# Thermal crosstalk on a wide die with a cold base

## Problem

A homogeneous die of thickness $t$ and constant thermal conductivity $k$ extends laterally without limit. Its base is held at a fixed temperature. Its top surface is insulated except at one point, where the steady power $Q$ enters.

**(a)** Find the temperature rise in the die as a sum over image sources.

**(b)** Convert the surface rise into a sum over lateral decay modes.

**(c)** Show that for $r/t\to\infty$ the surface rise at lateral distance $r$ tends to
$$\theta_{\rm as}(r)=\frac{Q}{\pi k\sqrt{rt}}\,e^{-\pi r/(2t)},$$
in the sense that the ratio of the two tends to 1, and identify the decay length.

**(d)** Evaluate the crosstalk between amplifier cells on a model GaAs substrate.

## Premises and conventions

Let $\theta$ be the temperature minus the base temperature. The coordinate $z$ points from the top surface, $z=0$, to the base, $z=t$, and $r$ is the lateral distance from the source. In the steady state, Fourier's law with constant $k$ gives
$$\nabla^2\theta=0\quad(0<z<t),\qquad \theta\big|_{z=t}=0,\qquad -k\,\frac{\partial\theta}{\partial z}\bigg|_{z=0}=Q\,\delta^2(\boldsymbol r).$$
Here $\delta^2$ is the two-dimensional delta function. The field is axisymmetric, and $\theta\to0$ uniformly in $z$ as $r\to\infty$.

## Solution to (a): image sources

On an insulated half-space, a surface point source produces $Q/(2\pi kR)$ at distance $R$. This is harmonic, and its flux through a hemisphere is $2\pi R^2\cdot Q/(2\pi R^2)=Q$.

Place sources at $z=2nt$ for every integer $n$, with alternating signs:
$$\theta(r,z)=\frac{Q}{2\pi k}\sum_{n=-\infty}^{\infty}\frac{(-1)^n}{R_n},\qquad R_n=\sqrt{r^2+(z-2nt)^2}.$$

This sum meets each premise:

- **Heat equation.** Terms taken in neighbouring pairs fall off as $1/n^2$, so the sum converges uniformly on bounded regions away from the sources. A uniform limit of harmonic functions is harmonic.
- **Base.** At $z=t$, the sources $n$ and $1-n$ are equally distant and have opposite signs. They cancel in pairs, so $\theta=0$.
- **Top surface.** The sources $n$ and $-n$ have equal signs and mirror-symmetric positions. The sum is even in $z$, so its normal derivative at $z=0$ vanishes for $r>0$. The term $n=0$ supplies the power $Q$ at the origin.
- **Large distance.** For $0\le z\le t$, the distances $R_0,R_1,R_2,\dots$ do not decrease, and neither do $R_{-1},R_{-2},\dots$. Each chain is therefore an alternating series bounded by its first term. The two chains have opposite leading signs, so $|\theta|\le Q/(2\pi kr)$, which tends to zero.

At the surface the result is
$$\theta(r,0)=\frac{Q}{2\pi k}\left[\frac1r+2\sum_{n=1}^{\infty}\frac{(-1)^n}{\sqrt{r^2+4n^2t^2}}\right].\tag{1}$$

## Solution to (b): lateral decay modes

**Step 1: choose the vertical functions.** The functions
$$c_n(z)=\cos(\lambda_n z),\qquad \lambda_n=\frac{(2n+1)\pi}{2t},\qquad n=0,1,2,\dots$$
satisfy $c_n'(0)=0$ and $c_n(t)=0$. They are the eigenfunctions of $-d^2/dz^2$ with these boundary conditions. They are mutually orthogonal on $0\le z\le t$, and $\int_0^t c_n^2\,dz=t/2$.

**Step 2: project the heat equation.** Define
$$\Theta_n(r)=\int_0^t\theta(r,z)\,c_n(z)\,dz.$$
Two integrations by parts give
$$\int_0^t c_n\frac{\partial^2\theta}{\partial z^2}\,dz=\left[c_n\frac{\partial\theta}{\partial z}-c_n'\theta\right]_0^t-\lambda_n^2\Theta_n.$$
The bracket vanishes at the base because $c_n(t)=0$ and $\theta(r,t)=0$. At the top, $c_n=1$ and $c_n'=0$, which leaves
$$-\frac{\partial\theta}{\partial z}\bigg|_{z=0}=\frac Qk\,\delta^2(\boldsymbol r).$$
With $\nabla_r^2$ denoting the lateral Laplacian, the projected heat equation is therefore
$$\nabla_r^2\Theta_n-\lambda_n^2\Theta_n=-\frac Qk\,\delta^2(\boldsymbol r).\tag{2}$$

**Step 3: solve the lateral equation.** For $r>0$, equation (2) is
$$\Theta_n''+\frac1r\Theta_n'-\lambda_n^2\Theta_n=0.$$
Its solutions are combinations of the modified Bessel functions $I_0(\lambda_nr)$ and $K_0(\lambda_nr)$. Since $\Theta_n\to0$ at large $r$ and $I_0$ grows, $\Theta_n=C_nK_0(\lambda_nr)$.

Integrate (2) over a disc of radius $a$ and let $a\to0$. The integral of $\lambda_n^2\Theta_n$ vanishes because the singularity of $K_0$ is logarithmic. What remains is
$$\lim_{a\to0}2\pi a\,\Theta_n'(a)=-\frac Qk.$$
Since $K_0'(x)=-K_1(x)$ and $xK_1(x)\to1$ as $x\to0$, the left side is $-2\pi C_n$. Thus $C_n=Q/(2\pi k)$.

**Step 4: reconstruct the temperature.** For fixed $r>0$, $\theta$ is smooth in $z$ and obeys the same boundary conditions as the $c_n$. The Sturm–Liouville expansion theorem then gives
$$\theta(r,z)=\frac2t\sum_{n=0}^{\infty}\Theta_n(r)\,c_n(z).$$
Setting $z=0$ yields
$$\boxed{\theta(r,0)=\frac{Q}{\pi kt}\sum_{n=0}^{\infty}K_0\!\left(\frac{(2n+1)\pi r}{2t}\right)}\tag{3}$$

The projections are fixed by the premises, so the field is unique, and (1) and (3) are two forms of the same surface rise.

## Solution to (c): the far field

**Step 1: bound one Bessel function.** For $x>0$, start from the integral representation
$$K_0(x)=\int_0^\infty e^{-x\cosh u}\,du.$$
Substitute $s=\cosh u-1$, for which $ds=\sqrt{s(s+2)}\,du$:
$$K_0(x)=e^{-x}\int_0^\infty\frac{e^{-xs}}{\sqrt{2s}}\left(1+\frac s2\right)^{-1/2}ds.$$
The function $(1+s/2)^{-1/2}$ is convex and decreasing, with tangent $1-s/4$ at $s=0$. Hence, for $s>0$,
$$1-\frac s4<\left(1+\frac s2\right)^{-1/2}<1.$$
The required integrals are
$$\int_0^\infty s^{-1/2}e^{-xs}\,ds=\sqrt{\frac{\pi}{x}},\qquad
\int_0^\infty s^{1/2}e^{-xs}\,ds=\frac{\sqrt\pi}{2x^{3/2}}.$$
They give
$$\sqrt{\frac{\pi}{2x}}\,e^{-x}\left(1-\frac1{8x}\right)<K_0(x)<\sqrt{\frac{\pi}{2x}}\,e^{-x}.\tag{4}$$

**Step 2: identify the leading term.** Put $x=\pi r/(2t)$. Then $\sqrt{\pi/(2x)}=\sqrt{t/r}$, and
$$\frac{Q}{\pi kt}\sqrt{\frac tr}\,e^{-\pi r/(2t)}=\frac{Q}{\pi k\sqrt{rt}}\,e^{-\pi r/(2t)}=\theta_{\rm as}(r).$$

**Step 3: bound the remaining modes.** Apply the upper bound in (4) to each term with $n\ge1$. Relative to $\sqrt{\pi/(2x)}\,e^{-x}$, such a term is smaller than
$$\frac{e^{-2nx}}{\sqrt{2n+1}}\le\frac{e^{-2nx}}{\sqrt3}.$$
The geometric series $\sum_{n\ge1}e^{-2nx}$ equals $1/(e^{2x}-1)$, and $2x=\pi r/t$.

For the lower bound on the full sum, keep the term $n=0$ and drop the others, which are positive. Together,
$$1-\frac{t}{4\pi r}<\frac{\theta(r,0)}{\theta_{\rm as}(r)}<1+\frac{1}{\sqrt3\,\left(e^{\pi r/t}-1\right)}.\tag{5}$$
Both bounds tend to 1 as $r/t\to\infty$. Therefore
$$\boxed{\theta(r,0)\sim\frac{Q}{\pi k\sqrt{rt}}\,e^{-\pi r/(2t)}\qquad(r/t\to\infty)}$$

**Step 4: read off the decay length.** Define the decay length $\ell$ by the exponential rate
$$\frac1\ell=-\lim_{r\to\infty}\frac1r\ln\frac{\theta(r,0)}{Q/(\pi kt)}.$$
The logarithm of $\theta_{\rm as}$ divided by $Q/(\pi kt)$ is $-\pi r/(2t)-\tfrac12\ln(r/t)$. After division by $r$, the second term vanishes in the limit, and by (5) so does the correction from the ratio $\theta/\theta_{\rm as}$. Thus
$$\boxed{\ell=\frac{2t}{\pi}}$$

The decay length contains neither $k$ nor $Q$. Those quantities set the amplitude.

**Step 5: express the screening.** Without the cold base, the half-space rise would be $\theta_{\rm half}=Q/(2\pi kr)$. Division gives
$$\frac{\theta_{\rm as}}{\theta_{\rm half}}=2\sqrt{\frac rt}\,e^{-\pi r/(2t)}.$$
The alternating images thus replace the algebraic decay $1/r$ by an exponential one.

## Solution to (d): amplifier cells on a model GaAs substrate

The substrate thickness is $t=$ 100 µm. One cell dissipates $Q=$ 0.5 W. Its nearest neighbour is at $r=$ 200 µm, and the next cell in the row is at twice that distance. The model takes an assumed constant conductivity $k=$ 50 W/(m K), an isothermal base, and cells represented by points. The other cells are switched off, so the calculated rises are crosstalk from the one active cell.

The decay length is
$$\ell=\frac{2t}{\pi},$$
which equals 63.7 µm.

For the nearest neighbour, the far-field formula gives 0.973 K. The following table compares it with the mode sum (3) and with the half-space rise.

| Cell | Distance (µm) | Far-field formula (K) | Mode sum (K) | Half-space (K) |
|---|---:|---:|---:|---:|
| Nearest | 200 | 0.973 | 0.940 | 7.96 |
| Next | 400 | 0.0297 | 0.0292 | 3.98 |

At the nearest cell, (5) guarantees that the mode sum lies less than 3.98 percent below the far-field value and less than 0.108 percent above it.

The plot below shows the surface rise against lateral distance for the mode sum, the far-field formula and the half-space, with $t=$ 100 µm, $Q=$ 0.5 W and $k=$ 50 W/(m K) held fixed. On the logarithmic scale the far-field formula stays close to the mode sum, and at both marked cells the two almost coincide. The half-space curve falls much more slowly, so the gap between it and the mode sum widens with distance.

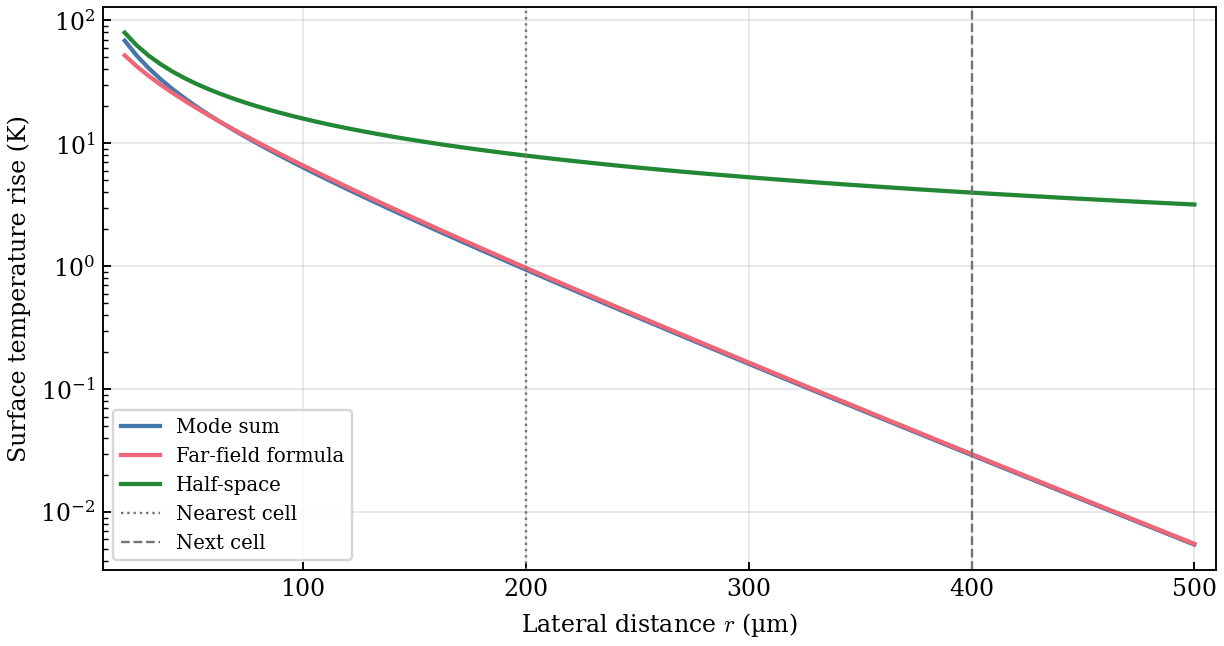

By the mode sum, the cold base reduces the crosstalk to 11.8 percent of the half-space value at the nearest cell and to 0.733 percent at the next one. In this model, the active cell therefore warms its nearest neighbour by **0.940 K** and the next cell by **0.0292 K**.